Pressure piling in two connected valve boxes

Problem

Two valve boxes, A and B, have volumes V_A = 0.45 m³ and V_B = 0.05 m³. They are joined by an opening whose own volume is taken as zero. A silane leak has filled both with the same uniform silane-air mixture, at rest at P₀ = 0.1 MPa and T₀ = 300 K. All pressures are absolute. The mixture is ignited in A, far from the opening. The expanding burned gas pushes unburned gas into B, and when the flame enters B the pressure in both boxes is P₁ = 0.4 MPa. Each box has a design pressure P_d = 1.0 MPa.

The mixture is represented by a model gas with three assumed parameters: a molar mass M = 29 g/mol, a ratio of specific heats γ = c_p/c_v = 1.4, and a heat release q = 1.5 MJ per kilogram of mixture. All numerical results belong to this model gas. The molar gas constant is R = 8.314 J/(mol K).

Use these premises.

1. Unburned and burned mixture are ideal gases with the same M and the same constant γ; no condensed product is counted. Burning converts the chemical energy q per unit mass into thermal energy, whatever the pressure and temperature. The mixture does not react until the flame reaches it.

2. The walls are rigid at every pressure considered, take up no heat and have no vent. The kinetic and gravitational energies of the gas are left out.

3. In the first stage, before the flame enters B, burning is slow compared with the flow through the opening, so that both boxes share one pressure. The flame is thin, and the unburned gas is compressed reversibly and adiabatically.

4. In the second stage, burning in B is fast compared with that flow, so that B burns to completion with no gas crossing the opening. The pressure within each box is uniform.

Find:

(a) the peak pressure Pmax of a single closed box ignited at P₀ and T₀;
(b) the density, temperature and mass of the gas in B when the flame enters;
(c) the peak pressure P₂ in B;
(d) the fraction of the mixture burned in the first stage, and the mean pressure once everything has burned;
(e) the value of P₁ at which P₂ reaches the design pressure;
(f) the highest P₂ that the premises allow, for ignition in either box.

Solution

At each line marked "Predict", write down your answer before reading on.

Step 1. Express the energy through the pressure

Predict: a partly burned box holds hot gas and cool gas at one pressure. Do you need their separate temperatures to write down its energy?

You do not. With the specific gas constant Rs = R/M, the ideal gas law is P = ρRsT, where ρ is the density. From c_p − c_v = Rs it follows that c_v = Rs/(γ − 1). For the model gas,

Rs = 286.7 J/(kg K),  c_v = 716.8 J/(kg K).

Take the thermal energy per unit mass as c_vT. The thermal energy per unit volume is then ρc_vT = P/(γ − 1), which has the same value in hot and cool regions. A volume V at pressure P that contains a mass m_u of unburned gas therefore has the energy

E = PV/(γ − 1) + q m_u.  (1)

By the first law of thermodynamics, E is constant in a closed, rigid, adiabatic volume. If a mass m_b burns there, the second term falls by q m_b and the first term rises by the same amount. The pressure rise is

ΔP = (γ − 1) q m_b/V.  (2)

Step 2. Burn a single closed box

Predict: if the box is made twice as large and filled with the same mixture, does its peak pressure change?

Complete burning means m_b = ρ₀V, where ρ₀ is the initial density, so the volume cancels from equation (2). Call the resulting rise ΔP₀:

ΔP₀ = Pmax − P₀ = (γ − 1) ρ₀ q.  (3)

The initial density is

ρ₀ = P₀/(RsT₀) = 1.00 × 10⁵ Pa / (286.7 J/(kg K) × 300 K) = 1.163 kg/m³.

Since 1 MJ/m³ = 1 MPa,

ΔP₀ = 0.40 × 1.163 kg/m³ × 1.5 MJ/kg = 0.698 MPa.

The answer to (a) is Pmax = P₀ + ΔP₀ = 0.798 MPa. Either box, sealed off and ignited by itself, would stay below its design pressure.

Step 3. Compress the unburned gas

Predict: the first stage multiplies the pressure by 4.0. Does it multiply the density of the unburned gas by more than this, by the same factor, or by less?

Follow a parcel of unburned gas of fixed mass. It receives no heat, and the reversible work done on it raises its thermal energy:

c_v dT = −P d(1/ρ) = RsT dρ/ρ.

Dividing by c_vT gives dT/T = (γ − 1) dρ/ρ. The gas law gives dP/P = dρ/ρ + dT/T, and hence dP/P = γ dρ/ρ. Integrate from the initial state to the pressure P₁, and call the density ratio x:

x = ρ₁/ρ₀ = (P₁/P₀)^(1/γ),  T₁ = T₀ x^(γ − 1).  (4)

Because γ > 1, the density grows by a smaller factor than the pressure; the rise in temperature supplies the rest. Every unburned parcel starts in the same state and ends at the same pressure, so equation (4) holds both for the gas that began in B and for the gas pushed in from A.

The answers to (b) are

x = (0.4 MPa / 0.1 MPa)^(1/1.4) = 2.692,

ρ₁ = xρ₀ = 3.13 kg/m³,  T₁ = 446 K,

m_B = ρ₁V_B = 3.13 kg/m³ × 0.05 m³ = 0.156 kg.

Box B began with 0.0581 kg, so 0.0983 kg of mixture has entered through the opening, bringing its chemical energy with it.

Step 4. Burn the compressed charge

Predict: box B now burns from the pressure P₁. Is its pressure rise still ΔP₀, is it ΔP₀ times the pressure ratio, or is it ΔP₀ times the density ratio?

By premise 4, B acts as a closed volume during this stage. Apply equation (2) with m_b = ρ₁V_B and V = V_B:

P₂ − P₁ = (γ − 1) ρ₁ q = (γ − 1) ρ₀ q x = ΔP₀ x.

The rise scales with the density ratio. Inserting equations (3) and (4) gives the pressure-piling formula,

P₂ = P₁ + (Pmax − P₀)(P₁/P₀)^(1/γ).  (5)

The answer to (c) is

P₂ = 0.4 MPa + 0.6976 MPa × 2.692 = 2.28 MPa.

This is 2.86 times the single-box peak and 2.28 times the design pressure. The excess over Pmax has two parts:

P₂ − Pmax = (P₁ − P₀) + ΔP₀(x − 1).

The higher starting pressure contributes 0.300 MPa. The burning of the added mass contributes the larger part, 1.18 MPa.

Step 5. Check the result through the temperature

Predict: a single box multiplies its starting pressure by Pmax/P₀. Would applying this same multiplier to P₁ give too much or too little?

Burning at constant volume raises the mass-averaged temperature by q/c_v = 2093 K, whatever the starting state. The burned gas in B thus has the mean temperature T₂ = T₁ + q/c_v = 2539 K, and the gas law gives

P₂ = ρ₁RsT₂ = 3.130 kg/m³ × 286.7 J/(kg K) × 2539 K = 2.28 MPa,

in agreement with step 4. The multiplier is P₂/P₁ = 1 + q/(c_vT₁). Compression has warmed the gas, so the multiplier has fallen from 7.98 to 5.69.

The unchanged multiplier would give P₁Pmax/P₀ = 3.19 MPa, which is too much. It exceeds equation (5) by ΔP₀(P₁/P₀ − x), because it assigns to the gas the density ratio P₁/P₀ of an isothermal compression.

Step 6. Account for all the gas and all the energy

Predict: how much of the mixture must burn to produce P₁, and can the mean pressure of the two boxes end up above Pmax?

During the first stage the two boxes together form a closed volume at one pressure. From here on let V = V_A + V_B = 0.500 m³. If a fraction f of the total mass ρ₀V has burned, equations (2) and (3) give

P₁ = P₀ + fΔP₀.  (6)

Hence f = 0.300 MPa / 0.698 MPa = 0.430. The remaining unburned mass, (1 − f)ρ₀V, has the density xρ₀ and occupies

V_u = (1 − f)V/x = 0.106 m³.

This exceeds V_B, as it must if B is to be full of unburned gas when the flame arrives. The given P₁ is therefore consistent with the premises.

To complete the account, imagine that the opening stays shut until the unburned gas left in A has burned too. Its mass is ρ₁(V_u − V_B), so equation (2) gives the final pressure in A:

P_A = P₁ + (γ − 1) q ρ₁(V_u − V_B)/V_A = 0.633 MPa.

Now add equation (1) for the two boxes, with no unburned gas left, and equate the sum to the initial energy P₀V/(γ − 1) + qρ₀V. Multiplying by (γ − 1)/V yields

(P_A V_A + P₂V_B)/V = P₀ + (γ − 1)ρ₀q = Pmax.

The pressures found above give a volume-weighted mean of 0.798 MPa, as required, which completes (d). Pressure piling redistributes a fixed total energy: B ends above Pmax and A below it. If the pressures then equalise through the opening, both boxes settle at Pmax.

Step 7. Find the compression that uses up the design margin

Predict: must more or less than a tenth of the mixture burn in the first stage to bring the later peak in B up to P_d?

Both terms of equation (5) increase with P₁, and P₂ = Pmax at P₁ = P₀. Since P_d exceeds Pmax, there is one value of P₁ above P₀ for which P₂ = P_d. It satisfies

P₁ + 0.6976 MPa × (P₁ / 0.1 MPa)^(1/1.4) = 1.0 MPa.

Solving numerically gives the answer to (e), P₁ = 0.135 MPa. By equation (6) the burned fraction is then f = 0.0503, less than a tenth. If the flame enters B at any later point of the first stage, the peak in B exceeds the design pressure.

How far above the design pressure does B go when the flame arrives later? The plot follows the pressures after burning, for the given volumes and initial state, as P₁ rises from P₀ to 0.559 MPa, the highest value the premises allow (found in the next step). Starting from Pmax, the peak P₂ crosses P_d at P₁ = 0.135 MPa and climbs to 2.94 MPa while P_A falls, and the unchanged multiplier of step 5 overestimates P₂ by a growing margin.

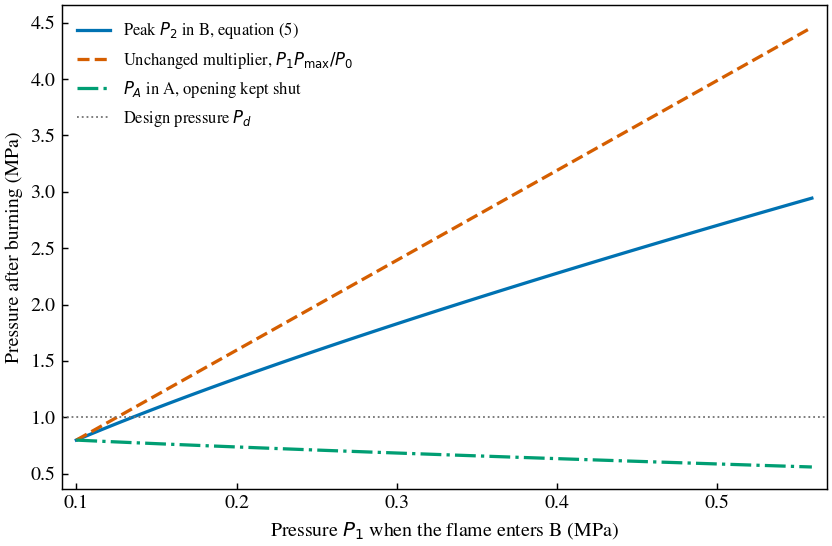

Step 8. Find the highest possible peak

Predict: can the first stage raise P₁ all the way to Pmax?

It cannot, because the gas stored in B has not yet burned. Let φ = V_B/V be the share of the volume that belongs to the box ignited second. The condition V_u ≥ V_B of step 6 reads 1 − f ≥ φx. Equation (6) gives 1 − f = (Pmax − P₁)/ΔP₀, so

P₁ + φΔP₀(P₁/P₀)^(1/γ) ≤ Pmax.  (7)

The left side increases with P₁. It is below Pmax at P₁ = P₀ and above Pmax at P₁ = Pmax. Equality therefore holds at one pressure P₁* between these two, at which all the remaining unburned gas is in the second box. Write x* for the density ratio at this pressure. Substituting P₁* = Pmax − φΔP₀x* into equation (5) gives the highest peak,

P₂* = Pmax + (1 − φ)ΔP₀x*.  (8)

Predict: which gives the higher value of P₂*, ignition in the large box or ignition in the small one?

A smaller φ lowers the left side of inequality (7), so it permits a higher P₁* and, by equation (5), a higher P₂*. Ignition in the large box gives the higher peak. Solving the equality in (7) numerically and using equation (8) answers (f):

Ignition in A, peak in B: φ = 0.10, P₁* = 0.559 MPa, P₂* = 2.94 MPa.

Ignition in B, peak in A, with the roles of the boxes exchanged in the premises: φ = 0.90, P₁* = 0.113 MPa, P₂* = 0.874 MPa.

The first peak exceeds the design pressure, and the second stays below it. As φ tends to zero, x* remains below (Pmax/P₀)^(1/γ), so φΔP₀x* vanishes and P₁* tends to Pmax. The bound on P₂ for every ratio of the two volumes is thus

Pmax + ΔP₀(Pmax/P₀)^(1/γ) = 3.87 MPa.

Step 9. Examine the premise of reversibility

Predict: suppose the gas in B reaches the same P₁ adiabatically, but with dissipation in the flow through the opening. Does the peak rise or fall?

Let the gas in B be uniform before ignition, with an entropy per unit mass higher by Δs than at the start. For the ideal gas,

ds = c_v dT/T − Rs dρ/ρ = c_v dP/P − c_p dρ/ρ.

Integrating and solving for the density gives ρ₁/ρ₀ = (P₁/P₀)^(1/γ) exp(−Δs/c_p). The energy balance of step 4 still applies, so

P₂ = P₁ + (Pmax − P₀)(P₁/P₀)^(1/γ) exp(−Δs/c_p).

The second law requires Δs ≥ 0 for an adiabatic process. Dissipation leaves the gas warmer and less dense at the given pressure, and the peak falls. An assumed Δs/c_p = 0.1 gives P₂ = 2.10 MPa in place of 2.28 MPa. Equation (5) therefore gives the peak under premises 1 to 4, and it is an upper bound at the same P₁ when the adiabatic compression of a uniform charge is irreversible.